# How do I extract the gap, tunnelling mass and screening length of a tunnel FET from its transmission?

## Question

I am working on an exercise about an InGaAs double-gate tunnel transistor with a body thickness $t_s$ of 7 nm. For point tunnelling, meaning tunnelling along the channel direction at the source junction, I am to use

$$T=\exp\left[-\frac{4\lambda\sqrt{2m}\,E_g^{3/2}}{3\hbar\,(E_g+\Delta\Phi)}\right].$$

Here $E_g$ is the gap, $m$ the tunnelling mass and $\lambda$ the electrostatic screening length. The tunnel window $\Delta\Phi$ is the energy by which the conduction-band edge in the channel lies below the valence-band edge in the source.

I have transmissions for two devices that differ in gate-oxide thickness and in nothing else. Device 1 has an oxide thickness $t_1$ of 1 nm, and device 2 has $t_2$ = 3 nm. The values are made up for the exercise and rounded to three figures, as the output of a transport calculation would be.

| $\Delta\Phi$ (eV) | $10^3\,T$, device 1 | $10^3\,T$, device 2 |
|---|---|---|
| 0.10 | 12.7 | 2.24 |
| 0.20 | 18.1 | 4.03 |
| 0.30 | 26.1 | 6.04 |
| 0.40 | 33.3 | 9.21 |

Each value of $\ln T$ has an independent random error with standard deviation $\sigma$ = 0.03, rounding included. The windows and thicknesses carry no random error.

When I fit $\lambda$, $m$ and $E_g$ to one device, the result changes with my starting guess. Where does the formula come from, which parameters can this table determine, and how do errors in the data carry through to them?

## Answer

One device determines $E_g$ and the product $m\lambda^2$, so your three-parameter fit has a whole curve of equally good solutions. The second device adds the ratio of the two screening lengths. This separates $m$ from $\lambda$ when $\lambda$ follows the model (1) below, in which the known body thickness fixes the scale through the term $t_s^2/8$. I will derive that model and the transmission formula first, then invert them and propagate the errors.

### 1. The screening length

Let $x$ run along the channel from the source junction at $x=0$, and let $y$ run across the body, with the oxide interfaces at $y=\pm t_s/2$. Write $r=\varepsilon_s/\varepsilon_{ox}$ for the ratio of the permittivities of body and oxide, and $t_{ox}$ for the oxide thickness. The electrostatic premises are these:

- The body is undoped and its mobile charge is left out, so the potential $\psi$ obeys Laplace's equation.
- The two gates are at the same potential, and the channel is long enough for the drain to be left out. The zero of $\psi$ is its value in the channel far from the source, which the gates set.
- The potential is parabolic across the body, $\psi=\psi_c(x)+b(x)\,y^2$, and Laplace's equation is imposed on the mid-plane $y=0$.
- The field in the oxide is normal to the interface, and the interface carries no charge.

Continuity of the normal displacement at $y=t_s/2$ gives

$$\varepsilon_s\,b\,t_s=-\frac{\varepsilon_{ox}}{t_{ox}}\left(\psi_c+\frac{b\,t_s^2}{4}\right),\qquad\text{so}\qquad b=-\frac{\psi_c}{r\,t_st_{ox}+t_s^2/4}.$$

On the mid-plane Laplace's equation reads $\psi_c''+2b=0$. Inserting $b$ turns it into $\psi_c''=\psi_c/\lambda^2$, with

$$\lambda^2=\frac{r\,t_s\,t_{ox}}{2}+\frac{t_s^2}{8}.\tag{1}$$

The solution that stays bounded in the channel is $\psi_c\propto e^{-x/\lambda}$.

### 2. The triangular barrier

Take the source to be a p-type equipotential region with the same gap as the channel, and put the zero of energy at its valence-band edge. By $E_g$ I mean the gap between the subband edges of the thin body, so it includes the confinement energy. The conduction-band edge then falls from $E_g$ at the junction to $-\Delta\Phi$ deep in the channel:

$$E_c(x)=-\Delta\Phi+(E_g+\Delta\Phi)\,e^{-x/\lambda}.\tag{2}$$

With $q$ the elementary charge, the field at the junction has the magnitude

$$F=\frac{E_g+\Delta\Phi}{q\lambda}.$$

The triangular model replaces (2) by its tangent at the junction, $E_c=E_g-qFx$, which reaches $-\Delta\Phi$ at $x=\lambda$. The valence-band edge runs parallel to it, lower by $E_g$.

Consider an electron with an energy $E$ in the window, $-\Delta\Phi<E<0$. It leaves the valence band at $x=-E/(qF)$ and enters the conduction band a distance $d=E_g/(qF)$ further on. Both points lie between $0$ and $\lambda$. At a distance $\xi$ beyond the first point the barrier height is $E_g-qF\xi$, which is the same triangle for every energy in the window.

Describe the decay in the gap by one parabolic band of mass $m$, with no transverse kinetic energy, and use the WKB approximation with its prefactor set to one. Then $T=e^{-S}$, where

$$S=\frac{2}{\hbar}\int_0^{d}\sqrt{2m\,(E_g-qF\xi)}\;d\xi=\frac{4\sqrt{2m}\,E_g^{3/2}}{3\hbar\,qF}.$$

Substituting the field gives your formula:

$$S=-\ln T=\frac{4\lambda\sqrt{2m}\,E_g^{3/2}}{3\hbar\,(E_g+\Delta\Phi)}.\tag{3}$$

### 3. What one device determines

Label the devices by $j=1,2$ and the windows by $i=1,\dots,4$. The two devices share $E_g$, $m$ and $r$. Equation (3) splits into a factor for the device and a factor for the window:

$$S_{ji}=s_j f_i,\qquad s_j=\frac{4\lambda_j\sqrt{2mE_g}}{3\hbar},\qquad f_i=\frac{E_g}{E_g+\Delta\Phi_i}.\tag{4}$$

The replacement $\lambda\to k\lambda$, $m\to m/k^2$ leaves every $S$ unchanged for any positive $k$. More windows or smaller errors on the same device therefore cannot separate $m$ from $\lambda$, and this is why your fit follows its starting guess.

The gap can be determined, because it sets the shape of $f_i$. Two windows $\Delta\Phi_a$ and $\Delta\Phi_b$ on one device satisfy $S_a(E_g+\Delta\Phi_a)=S_b(E_g+\Delta\Phi_b)$, so

$$E_g=\frac{S_b\,\Delta\Phi_b-S_a\,\Delta\Phi_a}{S_a-S_b}.$$

The smallest and largest windows give 0.96 eV for device 1 and 0.89 eV for device 2. These serve as starting values for a fit to all eight points.

### 4. Fitting both devices

The errors in $S$ are independent and have equal variance, so we minimise

$$\chi^2=\frac{1}{\sigma^2}\sum_{j,i}\left(S_{ji}-s_jf_i\right)^2$$

over $E_g$, $s_1$ and $s_2$, where $S_{ji}$ now stands for the data. At fixed $E_g$ the problem is linear in the $s_j$, with the solution

$$s_j=\frac{1}{W}\sum_i f_iS_{ji},\qquad W=\sum_i f_i^2.$$

Putting this back leaves a function of the single variable $E_g$:

$$\sigma^2\chi^2=\sum_{j,i}S_{ji}^2-\frac1W\sum_j\Big(\sum_i f_iS_{ji}\Big)^2.$$

Its minimum near the starting values lies at $E_g$ = 0.919 eV, where $s_1$ = 4.859 and $s_2$ = 6.747. The table lists the exponents, their ratio, and the residuals $(S_{ji}-s_jf_i)/\sigma$.

| $\Delta\Phi$ (eV) | $S_{1i}$ | $S_{2i}$ | $S_{2i}/S_{1i}$ | residual 1 | residual 2 |
|---|---|---|---|---|---|
| 0.10 | 4.366 | 6.101 | 1.397 | -0.55 | 0.55 |
| 0.20 | 4.012 | 5.514 | 1.374 | 0.69 | -0.91 |
| 0.30 | 3.646 | 5.109 | 1.401 | -0.60 | 0.76 |
| 0.40 | 3.402 | 4.687 | 1.378 | 0.54 | -0.45 |

The minimum value is $\chi^2$ = 3.3. This is below the number of degrees of freedom, $8-3=5$, so the data are consistent with (4) at the stated error.

### 5. Separating the mass from the screening length

Both $m$ and $E_g$ cancel in the ratio

$$\rho=\frac{s_2}{s_1}=\frac{\lambda_2}{\lambda_1},$$

for which the fit gives 1.388. Writing (1) for each device and imposing $\lambda_2^2=\rho^2\lambda_1^2$ gives a linear equation for $r$. Its solution, and the lengths that follow from it, are

$$r=\frac{t_s\,(\rho^2-1)}{4\,(t_2-\rho^2t_1)},\qquad \lambda_1^2=\frac{t_s^2}{8}\,\frac{t_2-t_1}{t_2-\rho^2t_1},\qquad\lambda_2=\rho\lambda_1.\tag{5}$$

The absolute scale of $\lambda$ thus comes from the term $t_s^2/8$ in (1), which contains no unknown. A positive, finite $r$ requires $1<\rho<\sqrt{t_2/t_1}$. The upper limit is 1.732, so your data meet this condition.

With $\lambda_1$ known, the definition of $s_1$ gives the mass:

$$m=\frac{9\hbar^2s_1^2}{32\,E_g\,\lambda_1^2}.\tag{6}$$

The results are $r$ = 1.51, $\lambda_1$ = 3.38 nm, $\lambda_2$ = 4.69 nm and $m/m_e$ = 0.0482, where $m_e$ is the free-electron mass.

The tunnelling mass that reproduces each device's fitted $s_j$ is plotted against $r$, with $\lambda_j$ taken from (1) and with $E_g$ = 0.919 eV and $t_s$ = 7 nm held fixed. Every point on one curve has the same product $m\lambda_j^2$ and fits that device equally well. Only the crossing, at $r$ = 1.51 and $m/m_e$ = 0.0482, fits both.

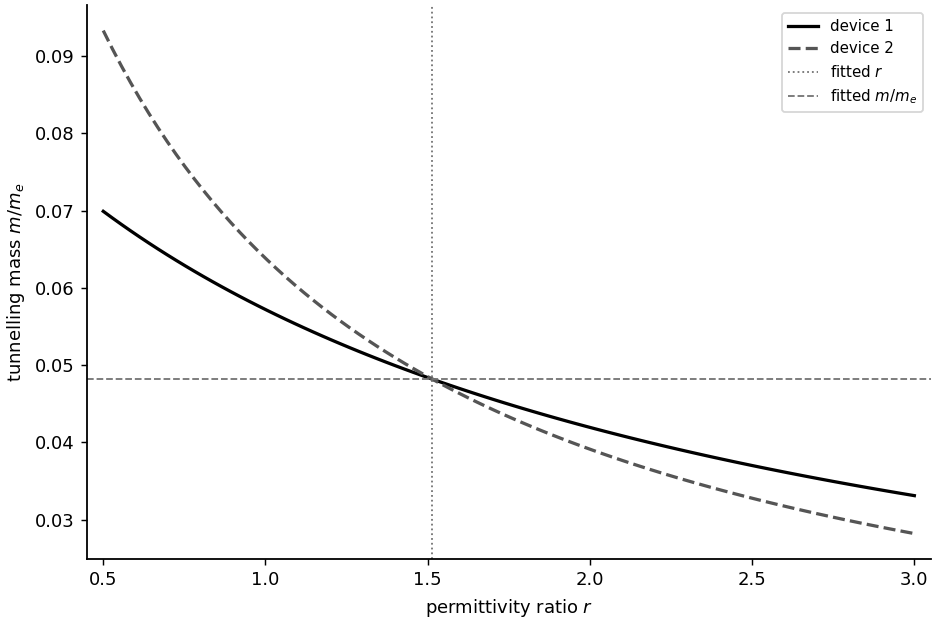

### 6. How random errors carry through

Work to first order in the errors, about the fitted parameters. Since $\partial\ln f_i/\partial\ln E_g=1-f_i$, define

$$u_i=1-f_i,\qquad \bar u=\frac1W\sum_if_i^2u_i,\qquad V=\sum_if_i^2\,(u_i-\bar u)^2.$$

Describe a small change of the parameters by the three combinations

$$g=\delta\ln E_g,\qquad a_j=\delta\ln s_j+\bar u\,g.$$

The model values then change by

$$\delta(s_jf_i)=s_jf_i\left[a_j+(u_i-\bar u)\,g\right].$$

Regard the eight values as a vector. The parameters $a_1$ and $a_2$ move it along directions that are orthogonal because they belong to different devices. The direction belonging to $g$ is orthogonal to both, because $\sum_if_i^2(u_i-\bar u)=0$ by the definition of $\bar u$. The squared lengths of the three direction vectors are $s_1^2W$, $s_2^2W$ and $(s_1^2+s_2^2)V$.

Least squares projects the data errors $\delta S_{ji}=-\delta\ln T_{ji}$ onto these directions:

$$a_j=\frac{\sum_if_i\,\delta S_{ji}}{s_jW},\qquad g=\frac{\sum_{j,i}s_jf_i\,(u_i-\bar u)\,\delta S_{ji}}{(s_1^2+s_2^2)\,V}.\tag{7}$$

Projections of independent errors of equal variance onto orthogonal directions are uncorrelated. Their standard deviations are

$$\sigma_{a_j}=\frac{\sigma}{s_j\sqrt W},\qquad\sigma_g=\frac{\sigma}{\sqrt{(s_1^2+s_2^2)\,V}}.\tag{8}$$

For your windows $W$ = 2.54, $\bar u$ = 0.192 and $V$ = 0.0150. This gives 0.39 % for $\sigma_{a_1}$, 0.28 % for $\sigma_{a_2}$ and 3.0 % for $\sigma_g$. The gap has the largest error of the three because $V/W$ is the weighted variance of the $u_i$, and these span the narrow range from 0.10 to 0.30.

Next pass to the physical parameters. The gap error cancels in $\delta\ln\rho=a_2-a_1$. Logarithmic differentiation of (5) and (6) then gives

$$\begin{aligned}
\delta\ln\lambda_1&=K\,(a_2-a_1),\\
\delta\ln\lambda_2&=(1+K)(a_2-a_1),\\
\delta\ln r&=2\left(K+\frac{\rho^2}{\rho^2-1}\right)(a_2-a_1),\\
\delta\ln m&=2(1+K)\,a_1-2K\,a_2-(1+2\bar u)\,g,
\end{aligned}\tag{9}$$

with the amplification factor

$$K=\frac{\rho^2t_1}{t_2-\rho^2t_1}=\frac{8\,t_1\lambda_2^2}{(t_2-t_1)\,t_s^2}.$$

Here $K$ = 1.80. The second form shows that $K$ diverges as $t_2\to t_1$, where the degeneracy of a single device returns.

Because $a_1$, $a_2$ and $g$ are uncorrelated, their contributions add in quadrature. The relative errors of $\lambda_1$, $\lambda_2$ and $r$ are their coefficients in (9) multiplied by $\sqrt{\sigma_{a_1}^2+\sigma_{a_2}^2}$, which is 0.48 %. For the mass,

$$\left(\frac{\sigma_m}{m}\right)^2=\left[2(1+K)\,\sigma_{a_1}\right]^2+\left[2\sigma_{a_2}K\right]^2+\left[(1+2\bar u)\,\sigma_g\right]^2.$$

This makes the relative error of the mass 4.7 %, and the gap term supplies 75 % of the variance. The correlation coefficient of $\ln m$ and $\ln E_g$ is $-(1+2\bar u)\,\sigma_g\,m/\sigma_m$, or -0.86. A fit that overestimates the gap therefore tends to underestimate the mass, while the errors of the screening lengths are uncorrelated with that of the gap.

### 7. Errors shared by all the data

**A wrong normalisation.** Suppose every tabulated $T$ is too large by a factor $C$, as it would be if the true prefactor were $C$ instead of one. Then $\delta S_{ji}=-\ln C$ at all eight points. With $A=\sum_if_i$ and $N=\sum_if_i(u_i-\bar u)$, equation (7) gives

$$a_j=-\frac{A\ln C}{s_jW},\qquad g=-\frac{(s_1+s_2)\,N\ln C}{(s_1^2+s_2^2)\,V},$$

and (9) converts these into shifts of the parameters. The part of the error vector that is orthogonal to the three fit directions stays in the residuals. It raises the expected $\chi^2$ by

$$\Delta\chi^2=\frac{(\ln C)^2}{\sigma^2}\left[8-\frac{2A^2}{W}-\frac{(s_1+s_2)^2N^2}{(s_1^2+s_2^2)\,V}\right].$$

For an assumed factor $C$ of 1.2, this increase is 0.086, which is less than one. Yet each parameter moves by more than its random error, as the table below shows. A good $\chi^2$ therefore does not confirm the normalisation at this level.

**An offset in the windows.** Suppose every tabulated window exceeds the true one by an energy $\eta<E_g$. In terms of the tabulated value, the denominator of (3) contains $E_g-\eta+\Delta\Phi$. The data are then reproduced just as well by

$$E_g'=E_g-\eta,\qquad m'=m\left(\frac{E_g}{E_g-\eta}\right)^3,$$

since this choice keeps $\sqrt m\,E_g^{3/2}$ fixed. The ratio $\rho$ is unchanged, and so are $\lambda_1$, $\lambda_2$ and $r$. To first order, $\delta\ln E_g=-\eta/E_g$ and $\delta\ln m=3\eta/E_g$. The residuals do not change, so the zero of the window has to be known independently.

The table gives first-order changes of the logarithm of each parameter, in per cent, for the factor $C$ above and an assumed offset $\eta$ of 20 meV.

| Parameter | Random error (one standard deviation) | Shift from $C$ | Shift from $\eta$ |
|---|---|---|---|
| $E_g$ | 3.0 | -4.8 | -2.2 |
| $m$ | 4.7 | -7.5 | 6.5 |
| $\lambda_1$ | 0.9 | 2.4 | 0 |
| $\lambda_2$ | 1.3 | 3.7 | 0 |
| $r$ | 3.7 | 10.2 | 0 |

**A wrong body thickness.** The minimisation of $\chi^2$ does not use $t_s$, so the inferred gap is unaffected. By (5) and (6), the inferred $\lambda_1$, $\lambda_2$ and $r$ are proportional to the value used for $t_s$, and the inferred mass varies as $t_s^{-2}$.

### 8. How the answer depends on two of the premises

**The tangent in place of the exponential.** For an electron at the top of the window, $E=0$, the WKB integral can also be done with the curved profile (2). Take $U=E_c(x)$ as the variable, so that $dx=-\lambda\,dU/(U+\Delta\Phi)$. Then

$$S_{\rm exp}=\frac{2\lambda\sqrt{2m}}{\hbar}\int_0^{E_g}\frac{\sqrt U\,dU}{U+\Delta\Phi}=\frac{4\lambda\sqrt{2m}}{\hbar}\left[\sqrt{E_g}-\sqrt{\Delta\Phi}\,\arctan\sqrt{\frac{E_g}{\Delta\Phi}}\right].$$

With $z=\Delta\Phi/E_g$, the ratio to (3) is

$$\frac{S_{\rm exp}}{S}=3\,(1+z)\left[1-\sqrt z\,\arctan\frac1{\sqrt z}\right].$$

It tends to 3 as the window closes and to 1 for $z\to\infty$. At the fitted gap it is 1.95 for your smallest window and 1.50 for your largest. At fixed $E_g$ and $\lambda$, the curved profile needs a mass smaller by the square of this ratio to give the same exponent. The fitted $m$ and $E_g$ thus belong to the triangular shape. Both exponents are proportional to $\lambda$, however, so the ratio of the exponents of the two devices equals $\lambda_2/\lambda_1$ for either shape, and (5) holds for both.

**The mid-plane condition.** Suppose Laplace's equation is imposed on the average across the body instead. The mean potential is $\bar\psi=\psi_c+b\,t_s^2/12=-b\,(r\,t_st_{ox}+t_s^2/6)$, and it obeys $\bar\psi''+2b=0$. The term $t_s^2/8$ in (1) then becomes $t_s^2/12$. The same data now give values of $\lambda_j^2$ and $r$ multiplied by $2/3$ and a mass multiplied by $3/2$, with $E_g$ and $\chi^2$ unchanged. These changes exceed the random errors, and the transmissions cannot decide between the two versions of (1).

### 9. Result

With the mid-plane screening length (1), a triangular barrier, one parabolic band, a WKB prefactor of one, and the windows and thicknesses as stated, your table gives the following values. The uncertainties are one standard deviation of the random error.

| Parameter | Inferred value |
|---|---|
| Gap $E_g$ | (0.919 ± 0.027) eV |
| Tunnelling mass $m/m_e$ | 0.0482 ± 0.0023 |
| Screening length $\lambda_1$ | (3.38 ± 0.03) nm |
| Screening length $\lambda_2$ | (4.69 ± 0.06) nm |
| Permittivity ratio $r$ | 1.51 ± 0.06 |

Since the data were made for the exercise, these are parameters of the model transistor and are not measured properties of InGaAs.